# Third harmonic of two sheaths with a cubic charge-voltage correction

## The circuit and its signs

**Student:** I have an O₂ discharge at 10 Pa between equal electrodes. Each sheath is nonlinear, so I expect every harmonic of the drive in the voltage between the electrodes.

**Lecturer:** Let us fix the model before we count harmonics. Let $q\ge 0$ be the positive space charge in a sheath per unit electrode area, and let $V$ be the plasma potential minus the electrode potential. Both sheaths obey

$$V(q)=a q^2+b q^3,\qquad a>0,\quad b>0 .$$

A sinusoidal current moves charge from one sheath to the other. With $\theta=\omega t$,

$$q_1=Q_0(1+\sin\theta),\qquad q_2=Q_0(1-\sin\theta),\qquad Q_0>0 .$$

The sum $q_1+q_2=2Q_0$ is constant, and each sheath is empty once per period. I take the plasma between the sheaths as free of voltage drop. The potential of electrode 2 minus that of electrode 1 is then

$$U=V(q_1)-V(q_2).$$

**Student:** Where did the gas and the pressure go?

**Lecturer:** Into $a$, $b$ and $Q_0$. Once these three are given, $U(\theta)$ is fixed. The claim to prove is that $U$ has no even harmonics, and that the amplitudes $U_3$ and $U_1$ of the third harmonic and the fundamental satisfy

$$\frac{U_3}{U_1}=\frac{bQ_0}{8a+15bQ_0}<\frac1{15}.$$

## First derivation: expand the voltage

**Student:** I object to the first half already. Put $s=\sin\theta$. One sheath alone contains $s^2$, and $s^2=\tfrac12(1-\cos2\theta)$. That is a second harmonic.

**Lecturer:** In one sheath, yes. Its expansion is

$$V(q_1)=aQ_0^2(1+2s+s^2)+bQ_0^3(1+3s+3s^2+s^3),$$

so the coefficient of $\cos2\theta$ is $-\tfrac12(aQ_0^2+3bQ_0^3)$. Now write the other sheath by replacing $s$ with $-s$. The terms in $1$ and $s^2$ are the same in both, and $U$ is the difference. They cancel, while the odd powers double:

$$U=4aQ_0^2\,s+bQ_0^3\,(6s+2s^3).$$

**Student:** Then the quadratic part gives a purely linear term. So $a$ feeds the fundamental, $b$ feeds the third harmonic, and the ratio should be proportional to $b/a$.

**Lecturer:** Check what $b$ does to the fundamental. It enters twice: through $6s$, and through $s^3$. From $\sin3\theta=3\sin\theta-4\sin^3\theta$ we get

$$\sin^3\theta=\tfrac34\sin\theta-\tfrac14\sin3\theta .$$

Therefore $2s^3=\tfrac32\sin\theta-\tfrac12\sin3\theta$, and

$$U=\left(4aQ_0^2+\tfrac{15}{2}bQ_0^3\right)\sin\theta-\tfrac12 bQ_0^3\sin3\theta .$$

The coefficient $\tfrac{15}{2}$ is $6+\tfrac32$. The expression is a complete Fourier series: it has two terms, both odd harmonics.

**Student:** The third harmonic has come out negative, yet the claimed ratio is positive.

**Lecturer:** The claim compares amplitudes, which are positive by definition:

$$U_1=4aQ_0^2+\tfrac{15}{2}bQ_0^3,\qquad U_3=\tfrac12bQ_0^3 .$$

Dividing, and multiplying numerator and denominator by $2/Q_0^2$, gives

$$\frac{U_3}{U_1}=\frac{bQ_0}{8a+15bQ_0}.$$

The minus sign is the phase. At $\theta=\pi/2$ we have $\sin3\theta=-1$, so the third harmonic adds to the crest of the fundamental and the peak voltage is $U_1+U_3$.

**Student:** Suppose I make $b$ enormous. Surely the third harmonic then overtakes the fundamental.

**Lecturer:** Use the dimensionless number $\beta=bQ_0/a$. The inverse ratio is

$$\frac{U_1}{U_3}=15+\frac8\beta .$$

For every finite positive $\beta$ this exceeds 15. As $\beta$ grows, the ratio $U_3/U_1$ rises toward $1/15$ without reaching it, because the cubic term raises the fundamental along with the third harmonic.

The curve of $U_3/U_1$ flattens at large $\beta$ and stays below the line at $1/15$. It is plotted against positive $\beta$ on a logarithmic axis, and no other parameter enters.

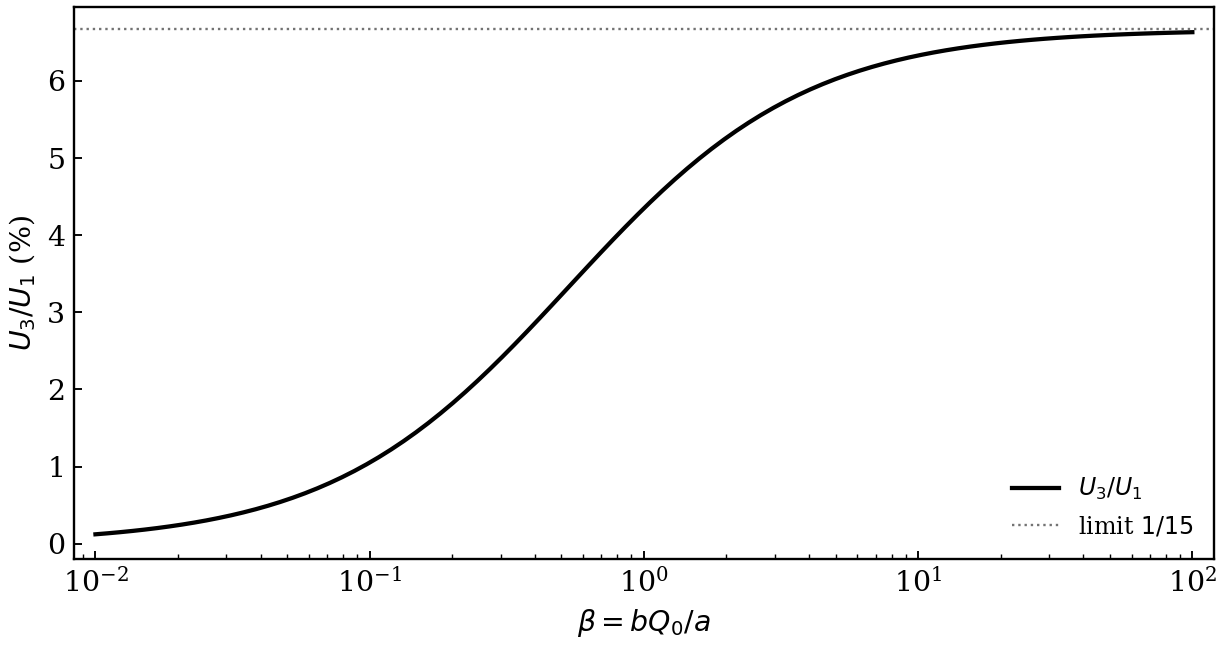

## Second derivation: project and integrate by parts

**Student:** All of that hangs on expanding a polynomial and on one trigonometric identity for $\sin^3\theta$. Can you get the two amplitudes without either?

**Lecturer:** Yes, from derivatives of the sheath law. Let $x=\sin\theta$ and define

$$G(x)=V\big(Q_0(1+x)\big)-V\big(Q_0(1-x)\big),\qquad U(\theta)=G(\sin\theta).$$

For the moment $V$ can be any function with three continuous derivatives on $0\le q\le2Q_0$. Exchanging the two sheaths changes the sign of $G$, so $G(-x)=-G(x)$. A shift of $\theta$ by $\pi$ turns $x$ into $-x$, hence $U(\theta+\pi)=-U(\theta)$. An even harmonic is unchanged by that shift, so its coefficient must vanish.

**Student:** You still have cosines of odd order.

**Lecturer:** Reflect $\theta\to\pi-\theta$. This leaves $\sin\theta$ and therefore $U$ unchanged, but reverses $\cos n\theta$ for odd $n$. Those coefficients vanish too. The same reflection leaves $\sin n\theta$ unchanged for odd $n$, so the sine coefficients reduce to half a period:

$$u_n=\frac1\pi\int_{-\pi}^{\pi}U\sin n\theta\,d\theta=\frac2\pi\int_{-\pi/2}^{\pi/2}G(\sin\theta)\sin n\theta\,d\theta .$$

For $n=1$, integrate $\sin\theta$ and differentiate $G$. The boundary term contains $\cos\theta$, which is zero at $\pm\pi/2$:

$$u_1=\frac2\pi\int_{-\pi/2}^{\pi/2}G'(\sin\theta)\cos^2\theta\,d\theta .$$

**Student:** And for $n=3$ you do it three times? The boundary terms will pile up.

**Lecturer:** Each one vanishes. First, $\sin3\theta$ integrates to $-\tfrac13\cos3\theta$, which is zero at $\pm\pi/2$:

$$\int G\sin3\theta\,d\theta=\frac13\int G'\cos\theta\cos3\theta\,d\theta .$$

All these integrals run from $-\pi/2$ to $\pi/2$, and the derivatives of $G$ are taken at $x=\sin\theta$. Second, we need an antiderivative of $\cos\theta\cos3\theta$. It is $\sin\theta\cos^3\theta$, because

$$\frac{d}{d\theta}\left(\sin\theta\cos^3\theta\right)=\cos^4\theta-3\sin^2\theta\cos^2\theta=\cos\theta\,(4\cos^3\theta-3\cos\theta)=\cos\theta\cos3\theta .$$

It also vanishes at the ends, so

$$\frac13\int G'\cos\theta\cos3\theta\,d\theta=-\frac13\int G''\sin\theta\cos^4\theta\,d\theta .$$

Third, $\sin\theta\cos^4\theta$ integrates to $-\tfrac15\cos^5\theta$, again zero at the ends. The result is

$$u_3=-\frac{2}{15\pi}\int_{-\pi/2}^{\pi/2}G'''(\sin\theta)\cos^6\theta\,d\theta .$$

**Student:** So the third harmonic is a weighted integral of the third derivative. A quadratic law has none, and $u_3$ is zero at once.

**Lecturer:** Correct. Now insert the cubic law. From $V'=2aq+3bq^2$ and the chain rule,

$$G'(x)=Q_0\left[V'(q_1)+V'(q_2)\right]=4aQ_0^2+6bQ_0^3(1+x^2).$$

From $V'''=6b$,

$$G'''(x)=Q_0^3\left[V'''(q_1)+V'''(q_2)\right]=12bQ_0^3 .$$

**Student:** Why a plus sign in both brackets, when $G$ is a difference?

**Lecturer:** Each derivative of the second term brings a factor $-1$ from $q_2=Q_0(1-x)$. After an odd number of derivatives, that factor cancels the minus sign of the difference. The integrals we need over the half period are

$$\int\cos^2\theta\,d\theta=\frac\pi2,\qquad \int\sin^2\theta\cos^2\theta\,d\theta=\frac\pi8,\qquad \int\cos^6\theta\,d\theta=\frac{5\pi}{16}.$$

They give

$$u_1=\frac2\pi\left[(4aQ_0^2+6bQ_0^3)\frac\pi2+6bQ_0^3\,\frac\pi8\right]=4aQ_0^2+\frac{15}{2}bQ_0^3,$$

$$u_3=-\frac{2}{15\pi}\cdot12bQ_0^3\cdot\frac{5\pi}{16}=-\frac12bQ_0^3 .$$

The amplitudes are $U_1=u_1$ and $U_3=-u_3$, and their ratio is

$$\frac{U_3}{U_1}=\frac{bQ_0}{8a+15bQ_0}.$$

Since $8a>0$, the denominator is larger than $15bQ_0$, and the ratio is below $1/15$.

## What the sign of b says about the ions

**Student:** Now I doubt the premise itself. What kind of ion layer has a positive $b$?

**Lecturer:** Add a sheath picture to answer that. Let $z$ be the distance from the electrode. The ion charge density $\rho(z)$ is constant in time, electrons are absent for $z<d$, and the field is zero at the edge $z=d$. Gauss's law gives

$$q=\int_0^d\rho\,dz,\qquad V=\frac1{\varepsilon_0}\int_0^d z\rho\,dz .$$

Move the edge by a small step. Then $dq=\rho(d)\,dd$ and $dV=d\,\rho(d)\,dd/\varepsilon_0$, where $dd$ is the step in $d$. Consequently

$$V'(q)=\frac d{\varepsilon_0},\qquad V''(q)=\frac1{\varepsilon_0\,\rho(d)}=2a+6bq .$$

With $b>0$, the density at the edge falls as the edge moves away from the electrode.

**Student:** But ions speed up toward the electrode. At constant flux they should thin out there, which is the opposite.

**Lecturer:** Under the premise of constant flux, you are right, and $b$ is negative. A positive $b$ in steady flow with ions speeding up requires a flux that grows toward the electrode by a larger factor than the speed, hence a source of ions inside the sheath.

**Student:** Then is the formula lost for constant flux?

**Lecturer:** Neither derivation of $u_1$ and $u_3$ used the sign of $b$. The density must stay positive and finite up to $q=2Q_0$, which requires $2a+12bQ_0>0$, or $\beta>-\tfrac16$. Then $8+15\beta>0$ and

$$\frac{U_3}{U_1}=\frac{|\beta|}{8+15\beta}.$$

For $-\tfrac16<\beta<0$ this grows with $|\beta|$ and stays below its value at the end of the interval, $\tfrac16/(8-\tfrac{15}{6})=\tfrac1{33}$. In that case $u_3$ is positive, and the third harmonic lowers the voltage at $\theta=\pi/2$.

**Student:** Give me numbers for both signs.

**Lecturer:** Take a model O₂ discharge with singly charged ions, an assumed $Q_0$ of 10⁻⁶ C/m² and an assumed $aQ_0^2$ of 80 V. The assumed values of $\beta$ are 0.4 and −0.1. The ion density at the electrode is $n(0)=1/(2ea\varepsilon_0)$, and at the farthest edge position it is $n(0)/(1+6\beta)$.

| Quantity | β = 0.4 | β = −0.1 |
|---|---|---|
| $U_1$ (V) | 560 | 260 |
| $U_3$ (V) | 16 | 4 |
| $U_3/U_1$ (%) | 2.86 | 1.54 |
| Ion density at electrode (m⁻³) | 4.41 × 10¹⁵ | 4.41 × 10¹⁵ |
| Ion density at farthest edge (m⁻³) | 1.30 × 10¹⁵ | 1.10 × 10¹⁶ |

These are results of the model with its assumed parameters.

## What each route assumes

**Student:** If both routes end at the same formula, do they assume the same things?

**Lecturer:** They share the circuit:

- Both sheaths have the same single-valued law $V(q)$.
- The charges are sinusoidal and opposite in phase, with mean and amplitude both equal to $Q_0$.
- The plasma between the sheaths contributes no voltage.
- The bound $1/15$ uses $a>0$, $b>0$ and $Q_0>0$.

The first route assumes from its first line that $V$ is a polynomial of degree three. In return it delivers the whole spectrum, including the absence of a fifth harmonic.

**Student:** And the second route?

**Lecturer:** It assumes three continuous derivatives of $V$ on $0\le q\le2Q_0$. The cancellation of even harmonics and the integral formulas for $u_1$ and $u_3$ follow from that and the shared circuit. The cubic form enters at the end, when $G'$ and $G'''$ are evaluated. The projections yield the two requested amplitudes and leave the higher odd harmonics uncomputed.

**Student:** So if I replace the cubic by another smooth law, I keep your integrals but lose the closed ratio.

**Lecturer:** Yes. You then evaluate the integrals with the new $G'$ and $G'''$. If $V'''$ is positive over the whole charge swing, the integral for $u_3$ still gives a negative coefficient, and the third harmonic still adds to the crest of a positive fundamental.